Appendix. Electron degeneracy and the pressure width of the donor plateau

1. Where Boltzmann statistics enters

A compound MX at temperature T holds a fixed concentration D of singly ionized donors and is in equilibrium with an ideal gas X₂ at pressure p. It also contains conduction electrons (concentration n) and doubly charged metal and nonmetal vacancies (v_M and v_X). Donors and vacancies form an ideal dilute solution without pairs, holes are omitted, the conduction band is parabolic and does not shift with doping, and MX is the sole solid phase. The assumption examined here is a further one, that the electrons obey Boltzmann statistics.

Schottky equilibrium and charge neutrality require

v_M v_X = K_s,   (1)

n + 2v_M = D + 2v_X.   (2)

Transferring one X atom to the gas leaves a vacancy and two electrons at the Fermi level E_F. Define z = exp[(E_F − E_c)/kT] and N_c = 2[m*kT/(2πħ²)]^(3/2), where E_c is the band edge, m* the electron mass in the band and k the Boltzmann constant. The balance of chemical potentials gives

v_X (N_c z)² p^(1/2) = K_R.   (3)

The constants K_s and K_R depend on T alone. Boltzmann statistics enters through the replacement of N_c z by n in (3). To follow it, write N_c z = γ(n) n, so that the assumption reads γ = 1.

The plateau n = D requires 2v_X ≪ D and 2v_M ≪ D, hence D² ≫ 4K_s by (1). At lower pressures neutrality reduces to n = 2v_X. At higher pressures metal vacancies compensate the donors, 2v_M = D. Define the corners of the plateau as the intersections of these two limiting branches with n = D. Inserting v_X = D/2 and v_X = 2K_s/D in (3) gives

p_low^(1/2) = 2K_R/[γ(D)² D³],   p_high^(1/2) = K_R/[2γ(D)² K_s D],   (4)

W = p_high/p_low = D⁴/(16K_s²).   (5)

Both corners have the same electron concentration, so γ cancels in W. Dropping the assumption multiplies each corner pressure by γ(D)⁻⁴ and leaves their ratio unchanged.

2. The activity coefficient

With Fermi–Dirac statistics and y = n/N_c,

y = (2/√π) ∫₀^∞ z √x dx/(eˣ + z),   1/γ = (2/√π) ∫₀^∞ √x dx/(eˣ + z).   (6)

The first integral increases with z, while the second decreases from 1. Thus γ exceeds 1 and rises with n. For z < 1, expanding the integrand in powers of z gives y = z − z²/2^(3/2) + z³/3^(3/2) − …. Inverting this series and taking the logarithm of γ = z/y yields

ln γ = y/(2√2) + A y² + …,   A = 3/16 − √3/9 = −0.00495.   (7)

To first order, both corners therefore move down in ln p by √2 D/N_c.

3. The correction to the width

Solving (1) and (2) for v_X and inserting it in (3) gives the whole equilibrium curve:

v_X = {n − D + √[(n − D)² + 16K_s]}/4,   p(n) = K_R²/[γ(n)⁴ n⁴ v_X²].   (8)

At given n, v_X does not depend on the statistics. Each point of the Boltzmann curve is thus multiplied in pressure by γ(n)⁻⁴. The low-pressure side, where n is larger, moves farther than the high-pressure side, and the curve is stretched.

To measure the stretch, let W₂ = p(D/2)/p(2D) be the pressure ratio over which n stays within a factor of two of D. For D² ≫ 4K_s, (8) gives v_X = D/2 at n = 2D and v_X = 4K_s/D at n = D/2. Then p(2D) = (p_low/16)[γ(D)/γ(2D)]⁴ and p(D/2) = 4p_high[γ(D)/γ(D/2)]⁴, so that

W₂ = 64 W G,   G = [γ(2D)/γ(D/2)]⁴.   (9)

The factor 64 comes from the changed definition of the edges and is present with Boltzmann statistics too. The effect of degeneracy is the factor G > 1, which contains neither K_s nor K_R. By (7),

ln G = (3/√2)(D/N_c) + 15 A (D/N_c)² + ….   (10)

The first correction is therefore G₁ = exp[3D/(√2 N_c)].

4. Gallium-doped ZnO in oxygen

Take M = Zn and X = O, with gallium on zinc sites as the donor, annealed at 1300 K. The compiled low-temperature electron mass is 0.24 times the free-electron mass (Karazhanov 2005). It is assumed to hold at the annealing temperature, which gives N_c = 2.66 × 10¹⁹ cm⁻³. For W we take an assumed K_s = 10³² cm⁻⁶, for which D²/(4K_s) is at least 2500 in the table. The results belong to this model. The columns γ(D)⁻⁴ and G come from numerical inversion of (6).

D (cm⁻³) | D/N_c | log₁₀ W | γ(D)⁻⁴ | G₁ | G
10¹⁸ | 0.0376 | 6.8 | 0.948 | 1.08 | 1.08
10¹⁹ | 0.376 | 10.8 | 0.589 | 2.22 | 2.20
10²⁰ | 3.76 | 14.8 | 0.00633 | 2890 | 1240

At D = 10¹⁹ cm⁻³, degeneracy adds 0.34 decades of oxygen pressure to the Boltzmann value log₁₀(64W) = 12.6, and G₁ exceeds G by 1.0 percent. At D = 10²⁰ cm⁻³ it adds 3.1 decades to 16.6. There D exceeds N_c, and G₁ is too large by a factor of 2.3. At this doping both corners lie 2.2 decades below their Boltzmann positions, while their ratio remains D⁴/(16K_s²).

The stretch follows from the factor γ(n)⁻⁴ in (8), as the plot of pressure against n/D shows for D = 10²⁰ cm⁻³ at the same T and K_s, with p in units of the Boltzmann value of p_low and the plateau appearing as the steep step at n = D. The curves use γ = 1 and the series (7) through y², and the two points come from numerical inversion of (6). Degeneracy lowers the pressure by 1.1 decades at n = D/2 but by 4.2 decades at n = 2D, and the difference is log₁₀ G.

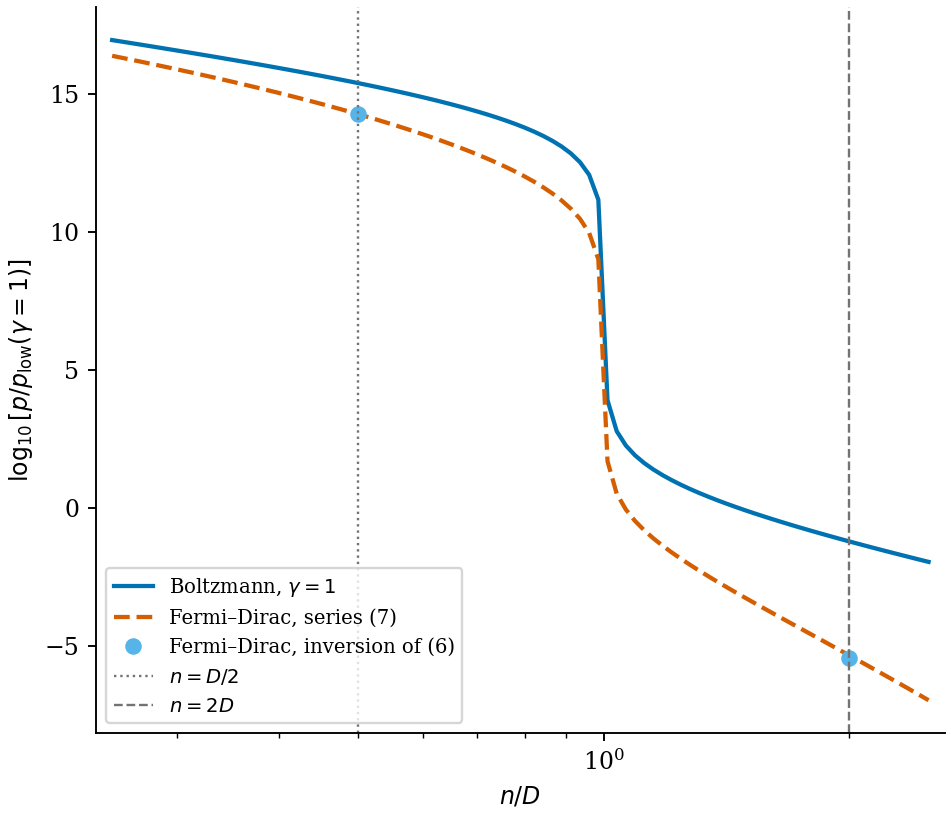

